Appendix: Radial Dirac amplitudes near the nucleus

Conventions

An electron of mass m moves in a local central potential energy V(r) around a nucleus of charge number Z fixed at the origin. Its energy, with the rest energy mc² removed, is ε. In the standard representation of the Dirac matrices, an orbital has the upper two-spinor (P/r)Ω(κ,μ) and the lower two-spinor i(Q/r)Ω(−κ,μ). The spinor harmonics Ω are normalised on the unit sphere, and μ is the projection of the total angular momentum j. Their phases obey σᵣΩ(κ,μ) = −Ω(−κ,μ), where σᵣ is the radial Pauli matrix. With l the orbital angular momentum of the upper spinor, κ = −(l + 1) for j = l + 1/2 and κ = l for j = l − 1/2, so that |κ| = j + 1/2.

The real amplitudes P and Q satisfy the radial Dirac equations

P′ = −κP/r + wQ,   Q′ = κQ/r − uP,   (1)

where a prime denotes d/dr, u = (ε − V)/(ħc) and w = u + 2mc/ħ. The probability density averaged over directions is

ρ(r) = (P² + Q²)/(4πr²).   (2)

We write V as the nuclear term plus the potential energy U due to the other electrons, and take U to be constant over the small region considered. With α the fine-structure constant, define

ζ = Zα,   η = (ε − U)/(ħc),   λ = η + 2mc/ħ.

We assume 0 < ζ < 1. A solution is called admissible if ∫(P² + Q²) dr/r converges at the origin. For a point nucleus this is the requirement of a finite mean Coulomb energy.

Problem 1. The point nucleus

For V = −ζħc/r + U, find the leading power of P and Q, the ratio of their leading coefficients, and a recursion for the higher coefficients.

Solution. Here u = ζ/r + η and w = ζ/r + λ. Insert the Frobenius series P = r^γ ΣPₙrⁿ and Q = r^γ ΣQₙrⁿ, with n ≥ 0, into (1). With s = γ + n, the coefficients of r^(s−1) give

(s + κ)Pₙ − ζQₙ = λQₙ₋₁,
ζPₙ + (s − κ)Qₙ = −ηPₙ₋₁,   (3)

where coefficients with a negative index are zero. The determinant of this system is s² − κ² + ζ². For n = 0 the system is homogeneous, so a nonzero solution requires

γ = ±g,   g = √(κ² − ζ²).

The root −g makes (P² + Q²)/r behave as r^(−2g−1), which is not integrable at the origin. The admissible solution has γ = g, and the first line of (3) fixes its amplitude ratio:

P ≈ P₀r^g,   Q ≈ Q₀r^g,   Q₀/P₀ = (κ + g)/ζ = ζ/(κ − g).   (4)

Here and below, ≈ denotes the leading term as r → 0. The two forms of the ratio agree because (κ + g)(κ − g) = ζ². Neither the power nor the ratio contains ε or U. For κ < 0 the second form shows that the ratio lies between −1 and 0. For κ > 0 the first form shows that it exceeds 1, so the lower amplitude is then the larger one near the origin.

For n ≥ 1 the determinant equals n(n + 2γ), and (3) gives

Pₙ = [(s − κ)λQₙ₋₁ − ζηPₙ₋₁]/[n(n + 2γ)],
Qₙ = −[ζλQₙ₋₁ + (s + κ)ηPₙ₋₁]/[n(n + 2γ)].   (5)

For γ = g no denominator vanishes. If 2g is not an integer, (5) also generates the second solution, with γ = −g and Q₀/P₀ = (κ − g)/ζ. Both series converge for r > 0, since the origin is a regular singular point and (1) has no other singular point at finite r.

Problem 2. The finite nucleus

Let V be finite at the origin and have a power series in r there, with u(0) and w(0) nonzero. Find the leading terms of P and Q for both signs of κ.

Solution. The terms ζ/r that coupled P and Q at leading order are now absent. The lowest order of (1) gives

(γ + κ)P₀ = 0,   (γ − κ)Q₀ = 0.

Hence γ = ±|κ|, and the admissible root is γ = |κ|. One of the two coefficients P₀ and Q₀ must vanish, so one amplitude starts at a higher power than the other. To find it, write (1) with integrating factors:

(r^κ P)′ = r^κ wQ,   (r^(−κ) Q)′ = −r^(−κ) uP.   (6)

For κ < 0 we have γ = −κ = l + 1 and Q₀ = 0. Put P ≈ A r^(l+1). The second equation of (6) becomes (r^(l+1) Q)′ ≈ −u(0)A r^(2l+2). A constant of integration would add an inadmissible term r^(−l−1) to Q and is therefore zero. This gives

P ≈ A r^(l+1),   Q ≈ −[u(0)A/(2l + 3)] r^(l+2)   (κ < 0).   (7)

For κ > 0 we have γ = κ = l and P₀ = 0. Put Q ≈ B r^l. The first equation of (6) becomes (r^l P)′ ≈ w(0)B r^(2l). The constant of integration would add r^(−l) to P and again vanishes, so

P ≈ [w(0)B/(2l + 1)] r^(l+1),   Q ≈ B r^l   (κ > 0).   (8)

The powers are now integers independent of Z. The upper amplitude starts as r^(l+1) in both cases, while the lower one starts one power higher for κ < 0 and one power lower for κ > 0.

Problem 3. The density at the origin

Determine which orbitals have a nonzero density at r = 0 for each kind of nucleus.

Solution. For the point nucleus, (2) and (4) give

ρ ≈ [2κ(κ + g)/ζ²] P₀² r^(2g−2)/(4π),

where g² + ζ² = κ² has been used. For |κ| = 1 we have g < 1, and the density diverges, although its volume integral converges. For |κ| ≥ 2 we have g² > 3, and the density vanishes at the origin.

For the finite nucleus, the leading amplitude in (7) or (8) is proportional to r^|κ|. The density is therefore proportional to r^(2|κ|−2) = r^(2j−1). It is finite for every orbital and nonzero at the origin only for j = 1/2:

ρ(0) = A²/(4π) for s₁/₂ (κ = −1),
ρ(0) = B²/(4π) for p₁/₂ (κ = +1).   (9)

The s₁/₂ value comes from the upper spinor. The p₁/₂ value comes from the lower spinor, whose angular function Ω(−1,μ) has orbital angular momentum zero. By (8), B is 3/w(0) times the coefficient of r² in P. If that coefficient and ε − V(0) are held fixed while c → ∞, then w(0) grows without bound and the p₁/₂ density at the origin tends to zero.

Problem 4. An s₁/₂ orbital inside a uniformly charged sphere

For a uniformly charged nucleus of radius R, continue (7) with κ = −1 from the centre to the surface.

Solution. With x = r/R, Gauss's law gives V = −ζħc(3 − x²)/(2R) + U for x ≤ 1. Therefore

Ru = a − ζx²/2,   Rw = b − ζx²/2,
a = 3ζ/2 + ηR,   b = 3ζ/2 + λR.

Write P = A r S(x) and Q = A r T(x). Equations (6) become

dS/dx = (b − ζx²/2)T,   d(x²T)/dx = −x²(a − ζx²/2)S.

They are solved by an even series S = Σpₙx^(2n) and an odd series T = Σqₙx^(2n+1), with p₀ = 1. Comparing powers gives

(2n + 3)qₙ = −a pₙ + (ζ/2)pₙ₋₁   (n ≥ 0),
2n pₙ = b qₙ₋₁ − (ζ/2)qₙ₋₂   (n ≥ 1).   (10)

The first coefficients are q₀ = −a/3, in agreement with (7), and p₁ = −ab/6. From (2) and (9),

ρ/ρ(0) = S² + T² = 1 − (ab/3 − a²/9)x² + O(x⁴).   (11)

The ratio Q/P = T/S starts from zero with the slope −a/3 in x, whereas for the point nucleus it starts from the nonzero value (4).

Problem 5. Joining the two regions

Match the solution of Problem 4 to the Coulomb region, for 2g not an integer. Express ρ(0) through the density of the point-nucleus solution.

Solution. The region x ≥ 1 excludes the origin, so both series of Problem 1 may occur. Denote them by (P₊, Q₊) and (P₋, Q₋), scaled so that the leading terms of P₊ and P₋ are x^g and x^(−g). Then

P = C(P₊ + δP₋),   Q = C(Q₊ + δQ₋).   (12)

By (1), the derivative of the Wronskian P₊Q₋ − P₋Q₊ vanishes. Its value follows from the leading terms:

P₊Q₋ − P₋Q₊ = (κ − g)/ζ − (κ + g)/ζ = −2g/ζ.   (13)

The potential is finite at the surface, so P and Q are continuous there:

ARS = C(P₊ + δP₋),   ART = C(Q₊ + δQ₋).

In these conditions and in (14) and (15), all functions of x are taken at x = 1. Solving with the help of (13), and writing D = TP₋ − SQ₋, we obtain

δ = (SQ₊ − TP₊)/D,   AR/C = 2g/(ζD).   (14)

Let ρₚ be the density of the point-nucleus solution C(P₊, Q₊), taken with the same ε and the same C. Equations (2), (9) and (14) give

ρ(0)/ρₚ(R) = [2g/(ζD)]²/(P₊² + Q₊²).   (15)

The constant C, which is fixed by normalising the whole orbital, cancels in this ratio. To leading order in each series, the second term in (12) changes P by the fraction δx^(−2g) and Q by the fraction δx^(−2g)(1 + g)/(1 − g). The lower amplitude is thus the more sensitive to the nuclear size.

Problem 6. The 6s orbital of caesium

Apply these results to Cs 6s, with Z = 55 and κ = −1. Use a model with the assumed nuclear radius R = 6 fm, the assumed orbital energy ε = −4 eV and the assumed screening energy U = 9 keV. Compare the point and the finite nucleus out to r = 10R.

Solution. For the point nucleus, ζ = 0.4014, and (4) gives

g = 0.9159,   Q₀/P₀ = −0.2095.

These two numbers involve none of the assumed parameters. The density diverges with the exponent 2g − 2 = −0.168. In the limit of small r it grows by a factor of 1.47 for each tenfold decrease of r.

The remaining numbers belong to the model. The nuclear potential well has the central depth 3ζħc/(2R) = 19.8 MeV. The dimensionless energies are ηR = −2.74 × 10⁻⁴ and λR = 0.0308, so a = 0.6018 and b = 0.6328. Equations (7) and (11) give, near the centre,

P ≈ A r,   Q/P ≈ −0.2006 x,   ρ/ρ(0) = 1 − 0.0867 x² + O(x⁴).

The principal quantum number affects the shape of these functions through ε alone. A change of ε by 1 eV changes the slope −a/3 by the fraction 5.1 × 10⁻⁸.

We carry (10) through n = 6 and (5) through n = 4. At x = 1 the truncated exterior series satisfy (13) to better than one part in a million. The surface values are

S = 0.9523,   T = −0.1557,
P₊ = 0.9934,   Q₊ = −0.2085,
P₋ = 1.178,   Q₋ = −4.842.

Equation (14) then gives δ = −0.00992 and AR/C = 1.031. The interior series and (12) yield the following profile.

r/R;  Q/P (finite);  Q₊/P₊ (point);  ρ/ρ(0) (finite);  ρₚ/ρ(0) (point)
0.01;  −0.00201;  −0.209;  1.000;  2.131
0.5;  −0.0958;  −0.210;  0.980;  1.097
1;  −0.163;  −0.210;  0.931;  0.970
2;  −0.197;  −0.210;  0.841;  0.852
10;  −0.213;  −0.213;  0.584;  0.585

The density for the finite nucleus lies below ρₚ by 4.0% at the surface and by 0.082% at r = 10R. Inside the nucleus, the common power r^g of the two amplitudes is replaced by P ∝ r and Q ∝ r² at the centre, and the divergence of the density disappears. The 6s density of the model falls by 6.9% from the centre to the surface, and by (15) its central value is

ρ(0) = 1.031 ρₚ(R).

How far out does the size of the nucleus affect the density? The plot shows ρ and ρₚ of the Cs 6s model with R = 6 fm, taken with the same ε and C and both divided by the finite-nucleus value ρ(0), against r/R on a logarithmic axis. The curves nearly coincide beyond about 2R but separate inside the nucleus, where ρ levels off at its central value while ρₚ keeps rising as r^(2g−2) towards the origin.

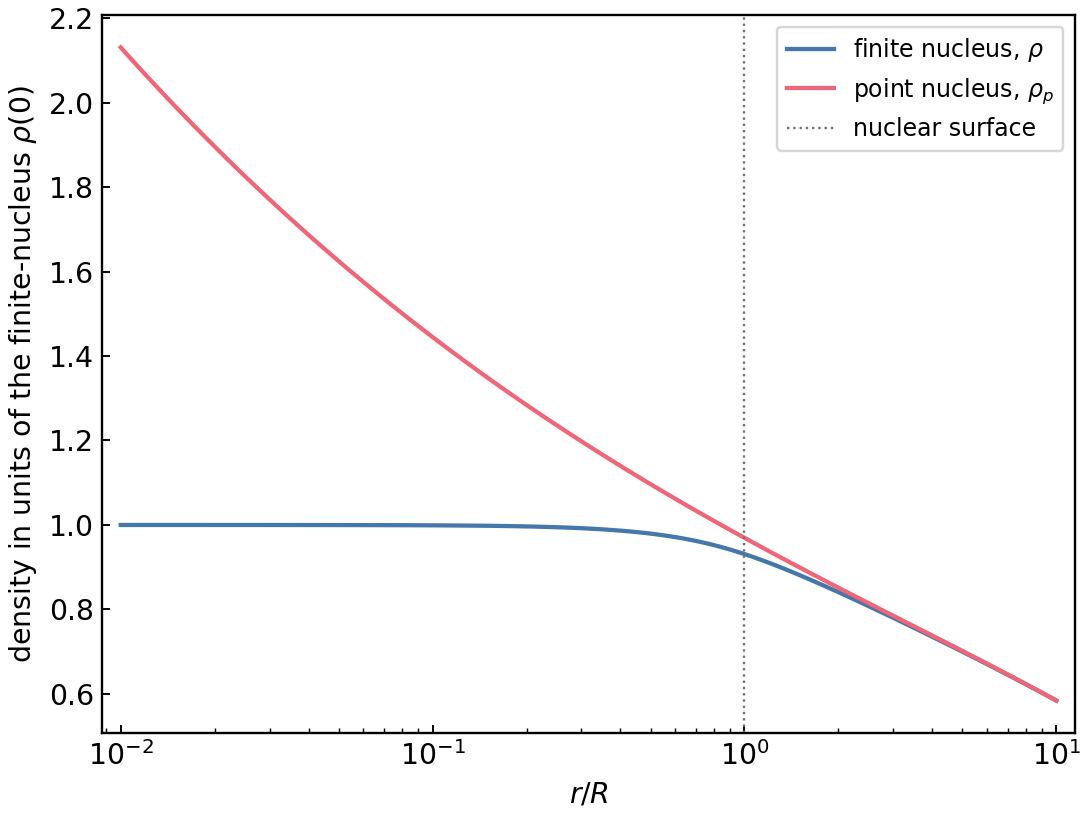

